\section*{Channel radius of least tunnel field in a memory hole of fixed size}

In a cylindrical gate-all-around memory cell the channel lies on the axis of a hole, the gate forms the wall of the hole, and a dielectric fills the space between them. Once the size of the hole is fixed, the channel radius and the dielectric thickness are tied together: what is added to one is taken from the other. A wider channel leaves a thinner dielectric, while a narrower channel gathers the electric flux onto a smaller circumference. We derive the field at the channel surface, prove that these two effects leave a single radius at which it is least, and work out the consequences for dimensional tolerance, for the required voltage and for electron tunnelling.

\subsection*{1. Premises and conventions}

We use SI units and cylindrical coordinates, with $r$ the distance from the axis of the hole. The symbol $\mathrm{e}$ is the base of the natural logarithm, and $q>0$ is the elementary charge. The electrostatic model has four premises.

\begin{enumerate}
\item The channel surface and the inner surface of the gate are coaxial circular cylinders of radii $R$ and $R_g$, with $0<R<R_g$. The structure and its potential are uniform along the axis, so the model has no end fields.
\item The region $R<r<R_g$ is filled by one linear, isotropic, homogeneous dielectric of permittivity $\varepsilon$. It contains no stored or fixed charge.
\item Both surfaces are equipotentials. The electrostatic potential is $\varphi(R)=0$ at the channel and $\varphi(R_g)=V>0$ at the gate, which is the polarity that draws electrons out of the channel.
\item When cells with different $R$ are compared, $R_g$ and $V$ are held fixed unless stated otherwise.
\end{enumerate}

The voltage $V$ is the drop across the dielectric itself. Any flat-band offset and any potential drop inside the channel or the gate are subtracted from the terminal voltage to obtain it. The dielectric thickness $t$ and a logarithmic measure $u$ of the same gap are defined by
\begin{equation}
t=R_g-R,\qquad u=\ln\frac{R_g}{R},\qquad R=R_g\,\mathrm{e}^{-u}.
\label{eq:defs}
\end{equation}
As $R$ grows from zero to $R_g$, the variable $u$ falls steadily from infinity to zero. A large $u$ therefore means a narrow channel. By the tunnel field, or injection field, $E_s$ we mean the magnitude of the electric field on the dielectric side of the channel surface.

\subsection*{2. The field in the dielectric}

By premise 2 the potential obeys Laplace's equation in the ring between the two surfaces. Premise 3 prescribes its value on both boundaries, so the uniqueness theorem for the Dirichlet problem allows a single solution. A rotation about the axis changes neither the equation nor the boundary values, and hence cannot change that solution. The potential thus depends on $r$ alone, and the field is radial, with component $E_r=-\mathrm{d}\varphi/\mathrm{d}r$.

Let $\lambda$ be the total charge per unit length on and inside the channel surface. Apply Gauss's law to a coaxial cylinder of radius $r$, with $R<r<R_g$, and of unit length. No flux crosses its flat ends, because the field is radial. The dielectric adds no charge, so the enclosed charge is $\lambda$ for every such $r$:
\begin{equation}
2\pi r\,\varepsilon E_r(r)=\lambda .
\label{eq:gauss}
\end{equation}
Integrating the field outward from the channel, where the potential is zero, gives
\begin{equation}
\varphi(r)=-\int_R^r E_r(r')\,\mathrm{d}r'
=-\frac{\lambda}{2\pi\varepsilon}\ln\frac{r}{R}.
\label{eq:integral}
\end{equation}
The condition $\varphi(R_g)=V$ now fixes the charge:
\begin{equation}
\lambda=-C'V,\qquad C'=\frac{2\pi\varepsilon}{\ln(R_g/R)}=\frac{2\pi\varepsilon}{u},
\label{eq:cap}
\end{equation}
where $C'$ is the capacitance per unit length. The channel carries negative charge and the field points inward, so the force on an electron points outward, toward the gate. Substituting Eq.~\eqref{eq:cap} into Eqs.~\eqref{eq:integral} and \eqref{eq:gauss} yields the potential and the field magnitude $E=|E_r|$:
\begin{equation}
\varphi(r)=V\,\frac{\ln(r/R)}{\ln(R_g/R)},\qquad
E(r)=\frac{V}{r\ln(R_g/R)}.
\label{eq:profile}
\end{equation}

The permittivity has cancelled: it sets the charge needed to sustain $V$, but it does not affect the field. The interior of the channel has not entered either, so a solid channel and a hollow one give the same result when both satisfy premise 3. Since $E(r)$ falls as $1/r$, the largest field in the dielectric is the one at the channel surface,
\begin{equation}
E_s(R)=\frac{V}{R\ln(R_g/R)}.
\label{eq:Es}
\end{equation}

\subsection*{3. The radius of least field}

Write Eq.~\eqref{eq:Es} in the form of a parallel-plate field,
\begin{equation}
E_s=\frac{V}{d(R)},\qquad d(R)=R\ln\frac{R_g}{R}=R_g\,u\,\mathrm{e}^{-u}.
\label{eq:d}
\end{equation}
The length $d$ is the thickness of a planar dielectric that would carry the field $E_s$ at the same voltage. It is positive for $0<R<R_g$, so at fixed $V$ the least field belongs to the greatest $d$.

Consider the ends of the interval first. As $R\to R_g$ we have $u\to0$, and $d$ vanishes. As $R\to0$ we have $u\to\infty$, and $d$ vanishes again because $\mathrm{e}^{u}$ outgrows $u$. The field therefore rises without bound at both ends. Between them, the product rule and $\mathrm{d}u/\mathrm{d}R=-1/R$ give
\begin{equation}
d'(R)=\ln\frac{R_g}{R}-1,\qquad d''(R)=-\frac{1}{R}<0 .
\label{eq:deriv}
\end{equation}
The first derivative vanishes where $\ln(R_g/R)=1$, that is, at $u=1$. The second derivative is negative throughout, so $d'$ is positive for all smaller radii and negative for all larger ones. This stationary point is thus the global maximum of $d$, with the value $d=R_g/\mathrm{e}$. Inserting it into Eq.~\eqref{eq:d} gives the main result:
\begin{equation}
R_*=\frac{R_g}{\mathrm{e}},\qquad
E_{\min}=E_s(R_*)=\frac{\mathrm{e}\,V}{R_g}=\frac{V}{R_*}.
\label{eq:result}
\end{equation}

Under premises 1 to 4, moving the channel radius away from $R_*$ in either direction raises the injection field, and the field keeps rising the farther the radius moves. The position of the minimum is independent of voltage and permittivity. The channel radius there is 0.368 of the gate radius, and the dielectric takes up the remaining fraction, $1-1/\mathrm{e}=0.632$. Because $E_s$ is the largest field anywhere in the dielectric, $R_*$ is also the radius that minimises the peak field in the insulator.

Dividing Eq.~\eqref{eq:d} by $E_{\min}$ removes both $V$ and $R_g$:
\begin{equation}
\frac{E_s}{E_{\min}}=\frac{\mathrm{e}^{u-1}}{u}.
\label{eq:reduced}
\end{equation}
One curve therefore describes holes of every size. It also confirms the minimum by a second route. The exponential is strictly convex and lies above its tangent at $u=1$, so $\mathrm{e}^{u-1}\ge u$, with equality at $u=1$ and nowhere else.

The result can be read in terms of voltage as well. To reach a prescribed surface field $E_0$, a cell needs the dielectric voltage
\begin{equation}
V_0(R)=E_0\,d(R)\le\frac{E_0R_g}{\mathrm{e}}.
\label{eq:voltage}
\end{equation}
The channel of radius $R_*$ needs the highest voltage of all channels that fit in the hole. A voltage $E_0R_g/\mathrm{e}$ consequently produces a surface field of at least $E_0$ whatever the channel radius.

\subsection*{4. The balance behind the minimum}

Equations~\eqref{eq:gauss} and \eqref{eq:cap} express the surface field as the charge per unit length spread over the channel circumference:
\begin{equation}
\varepsilon E_s=\frac{C'V}{2\pi R}.
\label{eq:balance}
\end{equation}
Widening the channel increases both numerator and denominator. The circumference has the logarithmic slope $\mathrm{d}\ln(2\pi R)/\mathrm{d}\ln R=1$, while the capacitance has the slope $\mathrm{d}\ln C'/\mathrm{d}\ln R=1/u$. For a narrow channel, with $u>1$, the circumference grows faster than the charge and the field falls. For a wide channel, with $u<1$, the charge grows faster and the field rises. At $u=1$ the two rates are equal.

Now let all three parameters vary. Take the differential of $\ln E_s=\ln V-\ln R-\ln u$ and use $\mathrm{d}u=\mathrm{d}R_g/R_g-\mathrm{d}R/R$:
\begin{equation}
\frac{\mathrm{d}E_s}{E_s}=\frac{\mathrm{d}V}{V}
+\left(\frac{1}{u}-1\right)\frac{\mathrm{d}R}{R}
-\frac{1}{u}\,\frac{\mathrm{d}R_g}{R_g}.
\label{eq:sens}
\end{equation}
At $R_*$ the coefficient of $\mathrm{d}R/R$ is zero, so an error in channel radius has no first-order effect on the field. The coefficient of $\mathrm{d}R_g/R_g$ is $-1$ there: a small fractional increase of the hole radius lowers the field by the same fraction.

The least field in the hole still exceeds the field $V/t$ of a planar capacitor with the same dielectric thickness. From $t=R(\mathrm{e}^{u}-1)$ and Eq.~\eqref{eq:profile},
\begin{equation}
\frac{E_s}{V/t}=\frac{\mathrm{e}^{u}-1}{u}>1,\qquad
\frac{E_s}{E(R_g)}=\frac{R_g}{R}=\mathrm{e}^{u},
\label{eq:enhance}
\end{equation}
where the inequality follows from $\mathrm{e}^{u}>1+u$ for $u>0$. At $R_*$ the enhancement over the planar field is $\mathrm{e}-1$, and the field at the gate is $V/R_g$, lower than the channel field by the factor $\mathrm{e}$.

The existence of the minimum rests on the fixed hole of premise 4. Suppose that $t$ is held fixed instead, so that the gate radius $R+t$ grows with the channel. With $x=t/R$, the equivalent thickness is $d=R\ln(1+x)$, and
\begin{equation}
\left(\frac{\partial d}{\partial R}\right)_{t}=\ln(1+x)-\frac{x}{1+x}.
\label{eq:fixedt}
\end{equation}
The right side vanishes at $x=0$ and has the derivative $x/(1+x)^2$ with respect to $x$, so it is positive for every $x>0$. At fixed thickness the surface field therefore falls steadily as the channel widens. The rising branch for $R>R_*$ in a fixed hole is caused by the thinning of the dielectric.

\subsection*{5. The width of the minimum}

Write $R=R_*(1+\delta)$, with $-1<\delta<\mathrm{e}-1$ so that the channel fits in the hole. Then $u=1-\ln(1+\delta)$ and $d/R_*=(1+\delta)[1-\ln(1+\delta)]$. For $|\delta|<1$, multiplying the series of the logarithm by $1+\delta$ gives $(1+\delta)\ln(1+\delta)=\delta+\delta^2/2-\delta^3/6+O(\delta^4)$. The linear terms in $d/R_*$ cancel, leaving $1-\delta^2/2+\delta^3/6+O(\delta^4)$, whose reciprocal is
\begin{equation}
\frac{E_s}{E_{\min}}=1+\frac{\delta^2}{2}-\frac{\delta^3}{6}+O(\delta^4).
\label{eq:series}
\end{equation}
The leading change is quadratic. The cubic term shows that a small reduction of the radius raises the field more than an equal enlargement does.

For a finite tolerance, ask where the field equals $kE_{\min}$ with $k>1$. By Eq.~\eqref{eq:reduced} the condition is
\begin{equation}
u\,\mathrm{e}^{1-u}=\frac{1}{k}.
\label{eq:window}
\end{equation}
The left side is $d/R_*$. By Section 3 it rises steadily from zero to one as $u$ goes from zero to one, and then falls steadily back toward zero. There are thus two roots, $u_+<1$ and $u_->1$, which give the radii
\begin{equation}
R_\pm=R_g\,\mathrm{e}^{-u_\pm},\qquad R_-<R_*<R_+ .
\label{eq:radii}
\end{equation}
Every field above the minimum is produced by two different channels, a narrow one under a thick dielectric and a wide one under a thin dielectric. For all radii between them the field lies between $E_{\min}$ and $kE_{\min}$.

\subsection*{6. From surface field to tunnelling exponent}

A tunnelling electron crosses a finite distance, over which the field of Eq.~\eqref{eq:profile} decreases. To relate $E_s$ to injection we add two premises.

\begin{enumerate}
\setcounter{enumi}{4}
\item The electron leaves the channel along a radius, at an energy $qV_b$ below the conduction-band edge of the dielectric at $r=R$. The barrier voltage $V_b$ is independent of $R$, and $0<V_b<V$. The band edge follows the electrostatic potential, with no image-force term, and the band is parabolic with effective mass $m$.
\item The transmission of the model is $T=\exp(-S)$, where $S$ is the one-dimensional Wentzel--Kramers--Brillouin (WKB) exponent along that radius.
\end{enumerate}

Define $a=V_b/V$, so that $0<a<1$. The height of the band edge above the electron energy is
\begin{equation}
U(r)=q\,[V_b-\varphi(r)]=qV_b\left[1-\frac{\ln(r/R)}{au}\right].
\label{eq:barrier}
\end{equation}
It vanishes at the turning point $r_t=R\,\mathrm{e}^{au}$. Since $a<1$, this point lies inside the dielectric, and the exponent is
\begin{equation}
S=\frac{2}{\hbar}\int_R^{r_t}\sqrt{2mU(r)}\;\mathrm{d}r .
\label{eq:wkb}
\end{equation}
Substitute $r=R\,\mathrm{e}^{auy}$, with $y$ running from zero to one. Then $U=qV_b(1-y)$ and $\mathrm{d}r=Rau\,\mathrm{e}^{auy}\,\mathrm{d}y$. By Eq.~\eqref{eq:Es}, $Rau=V_b/E_s$, so
\begin{equation}
S=\frac{B}{E_s}\,g(au),\qquad
B=\frac{4V_b\sqrt{2mqV_b}}{3\hbar},
\label{eq:S}
\end{equation}
with
\begin{equation}
g(s)=\frac{3}{2}\int_0^1\sqrt{1-y}\;\mathrm{e}^{sy}\,\mathrm{d}y
={}_1F_1\!\left(1;\tfrac{5}{2};s\right).
\label{eq:g}
\end{equation}
The last equality is the integral representation of the confluent hypergeometric function. The integral shows that $g(0)=1$ and that $g$ increases with $s$.

The factor $B/E_s$ is the Fowler--Nordheim exponent, which belongs to a triangular barrier of uniform field $E_s$. It is greatest at $R_*$. The factor $g>1$ accounts for the decline of the field along the tunnelling path. Of two channels with equal surface field, the narrower has the larger $u$, hence the larger $g$ and the lower transmission.

To locate the maximum of the full exponent, combine Eqs.~\eqref{eq:reduced} and \eqref{eq:S} into $S=(B/E_{\min})\,u\,\mathrm{e}^{1-u}g(au)$ and differentiate its logarithm:
\begin{equation}
u\,\frac{\mathrm{d}\ln S}{\mathrm{d}u}
=1-u+au\,\frac{g'(au)}{g(au)}
=1-(1-a)u-\langle w\rangle .
\label{eq:slope}
\end{equation}
For the second form, note that $g'/g$ is the mean of $y$ weighted by the integrand of Eq.~\eqref{eq:g}. The variable $w=au(1-y)$ then has the mean $\langle w\rangle=au(1-g'/g)$, taken with the weight $\sqrt{w}\,\mathrm{e}^{-w}$ on $0<w<au$.

Raising $u$ extends this interval to larger values of $w$ and so raises the mean. The right side of Eq.~\eqref{eq:slope} therefore decreases steadily with $u$. Because $0<\langle w\rangle<au$, it is positive at $u=1$ and negative at $u=1/(1-a)$. It has a single zero $u_S$ between these values, and the radius of least transmission, $R_S=R_g\,\mathrm{e}^{-u_S}$, obeys
\begin{equation}
R_g\exp\!\left(-\frac{1}{1-a}\right)<R_S<R_* .
\label{eq:bounds}
\end{equation}
The least transmission thus occurs at a smaller radius than the least field. The two bounds meet as $a\to0$, so $R_S$ approaches $R_*$ when $V_b/V$ tends to zero.

\subsection*{7. Numerical illustration: a hole of 70 nm diameter}

Take an aggressively scaled hole of diameter 70 nm whose wall is the inner surface of the gate, so that $R_g=35$ nm. Let the voltage across the dielectric be 12 V. For the tunnelling exponent we assume a model dielectric with barrier voltage $V_b=3$ V and an effective mass of 0.5 times the free-electron mass. The exponents and transmissions below belong to this model, while the fields follow from geometry and voltage alone.

Equation~\eqref{eq:result} gives
\begin{equation}
R_*=12.9\ \mathrm{nm},\qquad
E_{\min}=9.32\ \mathrm{MV/cm}.
\end{equation}
The channel of least field has a diameter of 25.8 nm and is surrounded by 22.1 nm of dielectric. A planar capacitor of that thickness would carry 5.42 MV/cm, and the field at the gate is 3.43 MV/cm. The assumed barrier gives $a=0.250$ and $B=251$ MV/cm. The table evaluates Eqs.~\eqref{eq:Es} and \eqref{eq:S} for five channels in this hole, with $R_*$ in the middle row.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ (nm) & $t$ (nm) & $E_s$ (MV/cm) & $E_s/E_{\min}$ & $B/E_s$ & $S$\\
\hline
5.0 & 30.0 & 12.33 & 1.32 & 20.3 & 24.9\\
8.0 & 27.0 & 10.16 & 1.09 & 24.7 & 28.8\\
12.9 & 22.1 & 9.32 & 1 & 26.9 & 29.8\\
18.0 & 17.0 & 10.03 & 1.08 & 25.0 & 26.8\\
25.0 & 10.0 & 14.27 & 1.53 & 17.6 & 18.2\\
\hline
\end{tabular}
\end{center}

The field rises on both sides of the middle row. The narrowest channel has the thickest dielectric of the five, yet its surface field exceeds the minimum by 32 percent.

Compared with the field $V/t$ of a planar capacitor of the same dielectric thickness, the surface field $E_s$ is higher at every channel radius, as the plot shows for $R_g=35$ nm and $V=12$ V. The two curves rise together for wide channels, where the dielectric is thin. As the channel narrows, the planar field keeps falling, whereas $E_s$ passes through a broad minimum of 9.32 MV/cm at $R_*=12.9$ nm and then climbs as the flux gathers onto a smaller circumference.

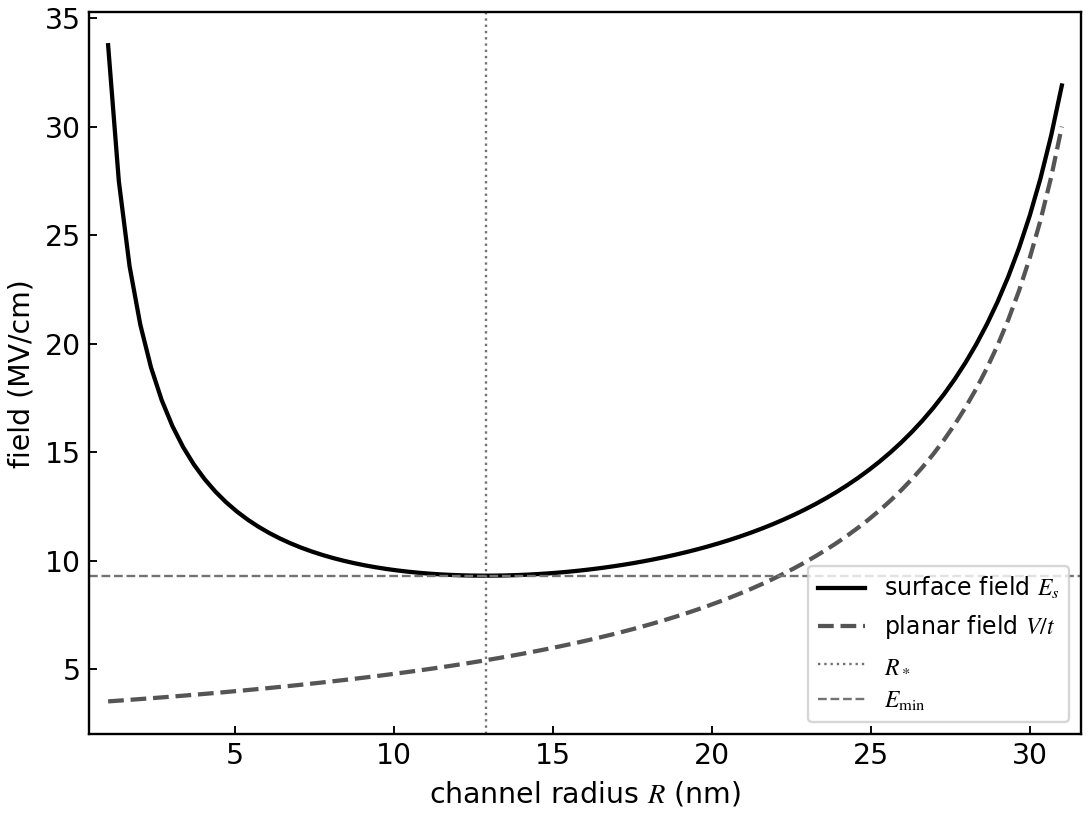

For $k=1.05$, Eqs.~\eqref{eq:window} and \eqref{eq:radii} give $R_-=9.11$ nm and $R_+=17.0$ nm. Over this whole range of radii the field stays within 5 percent of its minimum. The two ends of the range have the same surface field, but the transmission at $R_+$ is 6.5 times that at $R_-$.

The zero of Eq.~\eqref{eq:slope} lies at $u_S=1.12$, which gives $R_S=11.5$ nm, between the bounds 9.23 nm and 12.9 nm of Eq.~\eqref{eq:bounds}. The transmission there is 0.84 times its value at $R_*$.

Finally, let the design call for a surface field of 10 MV/cm. By Eq.~\eqref{eq:voltage}, the channel of radius 5 nm needs 9.73 V across the dielectric and the channel of radius 25 nm needs 8.41 V. The channel of radius $R_*=12.9$ nm needs 12.9 V, the highest voltage of any channel in this hole.